# Cu₃Au below 663 K: uncorrelated occupations behind $\rho_0\propto 1-S^2$

**Assumption examined.** In the ordered alloy, atoms occupy each sublattice at random: once the mean occupations are fixed, neighbouring sites are uncorrelated.

## Premises and conventions

- Sites of a rigid L1₂ lattice; $n_i=1$ for Au, $0$ for Cu; Au fraction $x=\tfrac14$.
- $p_i=\langle n_i\rangle$ and $\delta_i=n_i-p_i$. With long-range order $S$,
$$p_i=r=\frac{1+3S}{4}\ \text{(Au sites, one quarter of all)},\qquad p_i=w=\frac{1-S}{4}\ \text{(Cu sites, three quarters of all)}.$$
- $\rho_0$ is the resistivity due to occupational disorder, without phonons.
- Degenerate electrons, spherical Fermi surface, plane waves, Born order, rigidly shifted Fermi sphere. The band structure is held fixed as $S$ changes.
- $\Delta V(q)$ is the difference between the Au and Cu scattering potentials.

## Where the assumption enters

The mean pattern $p_i$ is periodic and gives no resistance. The deviations scatter with strength
$$D(\mathbf q)=\frac1N\sum_{ij}\langle\delta_i\delta_j\rangle\,e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)} .$$

On the Fermi sphere $q=2k_F\sin(\theta/2)$, so the momentum-loss weight is
$$(1-\cos\theta)\sin\theta\,d\theta=\frac{q^3\,dq}{2k_F^4}.$$
Cubic symmetry allows $D$ to be averaged over the directions of $\mathbf q$:
$$\rho_0\propto\int_0^{2k_F}\bar D(q)\,|\Delta V(q)|^2q^3\,dq .$$

At $S=0$, $\langle\delta_i\delta_j\rangle=x(1-x)\alpha_{ij}$ with the Warren–Cowley parameters $\alpha_{ij}$. This gives $D(\mathbf q)=x(1-x)\alpha(\mathbf q)$, and $\alpha_{ii}=1$ fixes the zone average of $\alpha(\mathbf q)$ at unity.

Now set $\langle\delta_i\delta_j\rangle=0$ for $i\neq j$. **This is the step in question.** Only the site variances $p_i(1-p_i)$ remain:
$$\bar D=\tfrac14 r(1-r)+\tfrac34 w(1-w)=\tfrac{3}{16}(1-S^2).$$
Hence $\rho_0(S)=\rho_0(0)(1-S^2)$, where $\rho_0(0)$ belongs to the uncorrelated alloy at $S=0$.

## First correction: the nearest-neighbour shell

Restore the correlations at the nearest-neighbour distance $R_1=a/\sqrt2$. The directional average of the phase factor is $\sin(qR_1)/(qR_1)$, so
$$\bar D(q)=\tfrac3{16}(1-S^2)+C_1\frac{\sin qR_1}{qR_1},\qquad C_1=\frac1N\sum_i\sum_{j\,\text{nn}\,i}\langle\delta_i\delta_j\rangle .$$
Further shells would add terms of the same form; they are not included here.

**Express $C_1$ by counting pairs.** An Au site has twelve neighbours, all on Cu sites. A Cu site has four neighbours on Au sites and eight on Cu sites. Per atom there are therefore three bonds between unlike sublattices and three bonds between Cu sites. Without correlations, the number of Au–Au neighbour pairs per atom is
$$M_0=3rw+3w^2=\tfrac38(1-S^2).$$
Let the actual number be $M=\eta M_0$. Each bond appears twice in $C_1$, so
$$C_1=2(M-M_0)=-\tfrac34(1-S^2)(1-\eta).$$

The factor $1-S^2$ cancels from the relative correction:
$$\boxed{\;\rho_0(S)=\rho_0(0)(1-S^2)(1+\Delta_1),\qquad \Delta_1=-4(1-\eta)Y_1\;}$$
$$Y_1=\frac{\int_0^{2k_F}|\Delta V|^2q^3\,\frac{\sin qR_1}{qR_1}\,dq}{\int_0^{2k_F}|\Delta V|^2q^3\,dq}.$$

**Contact potential.** For $\Delta V$ independent of $q$, with $X=2k_FR_1$,
$$Y_1=\frac{4}{X^4}\left[(2-X^2)\cos X+2X\sin X-2\right].$$

## Size in Cu₃Au

**Fermi sphere.** Take $a=$ 3.75 Å (compiled value, Nepal 2019) and an assumed 1 conduction electron per atom. Then
$$k_F=\left(\frac{12\pi^2Z}{a^3}\right)^{1/3}.$$

- $R_1=$ 2.65 Å and $k_F=$ 1.31 Å⁻¹.
- $X=$ 6.95, in which $a$ cancels.
- With the assumed contact potential, $Y_1=$ −0.0515.

Here $Y_1<0$: fewer Au–Au neighbours mean a *higher* resistivity at the same $S$.

**Bound without an ordering energy.** A pair count cannot be negative, so $\eta\ge0$ and
$$\Delta_1+4Y_1\le0.$$
In this electron model the first-shell correction is at most 20.6 %, whatever the value of $S<1$.

**Estimate of $\eta$.** Let an Au–Au neighbour pair cost an assumed effective energy $v=$ 0.1 eV. Treat each bond as an isolated pair in fields that hold its two mean occupations $p,p'$ fixed. The fields cancel in the ratio
$$\frac{P_{11}P_{00}}{P_{10}P_{01}}=K,\qquad K=e^{-v/k_BT}.$$

With $y=P_{11}$, the other probabilities are $P_{10}=p-y$, $P_{01}=p'-y$ and $P_{00}=1-p-p'+y$. Therefore
$$(1-K)y^2+uy-Kpp'=0,\qquad u=1-(1-K)(p+p'),$$
$$y(p,p')=\frac{-u+\sqrt{u^2+4(1-K)Kpp'}}{2(1-K)}.$$

Adding the two kinds of bond gives
$$\eta=\frac{y(r,w)+y(w,w)}{w(r+w)}.$$

The table uses two model states below 663 K. Their values of $S$ are assumed, not derived from $v$.

| $T$ (K) | $S$ (assumed) | $1-S^2$ | $\eta$ | $\Delta_1$ (%) | $(1-S^2)(1+\Delta_1)$ |
|---|---|---|---|---|---|
| 650 | 0.8 | 0.360 | 0.591 | 8.42 | 0.390 |
| 500 | 0.95 | 0.0975 | 0.753 | 5.09 | 0.102 |

The percentages are first-shell results of this model, not measured corrections for Cu₃Au.

Both curves of $\Delta_1$ climb towards the bound as the pair energy $v$ grows, but at the assumed 0.1 eV they are still below half of it. Each curve holds one state of the table fixed, $S=$ 0.8 at 650 K or $S=$ 0.95 at 500 K, with the same Fermi sphere and contact potential as above.

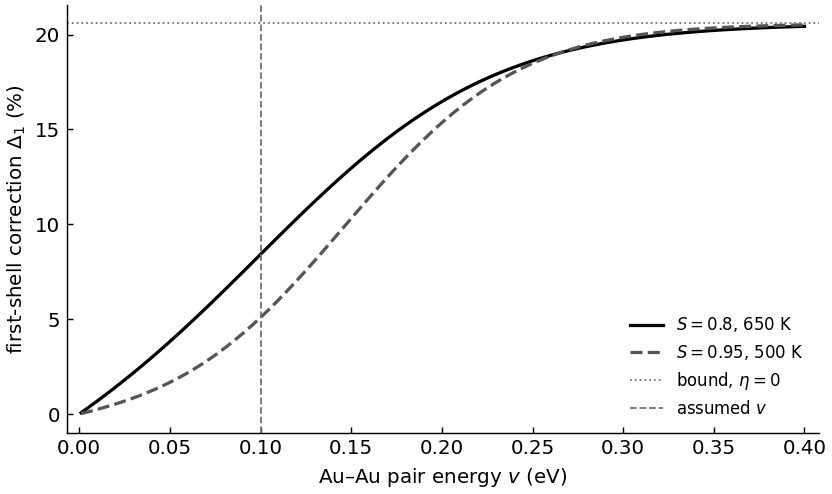

## Consequence for reading $S$ from resistivity

Suppose $\rho_0(S)/\rho_0(0)$ is known and the uncorrected law is inverted. The apparent order parameter is
$$S_{\rm app}=\sqrt{1-(1-S^2)(1+\Delta_1)} .$$

For $\Delta_1>0$ this lies below the true $S$. The state at 650 K gives $S_{\rm app}=$ 0.781 instead of 0.8; the state at 500 K gives 0.947 instead of 0.95.

The order parameter fixes the site variances but not the pair count. The derivation of the law $1-S^2$ above therefore uses the extra premise $\langle\delta_i\delta_j\rangle=0$, and $\Delta_1$ is the first-shell price of dropping it.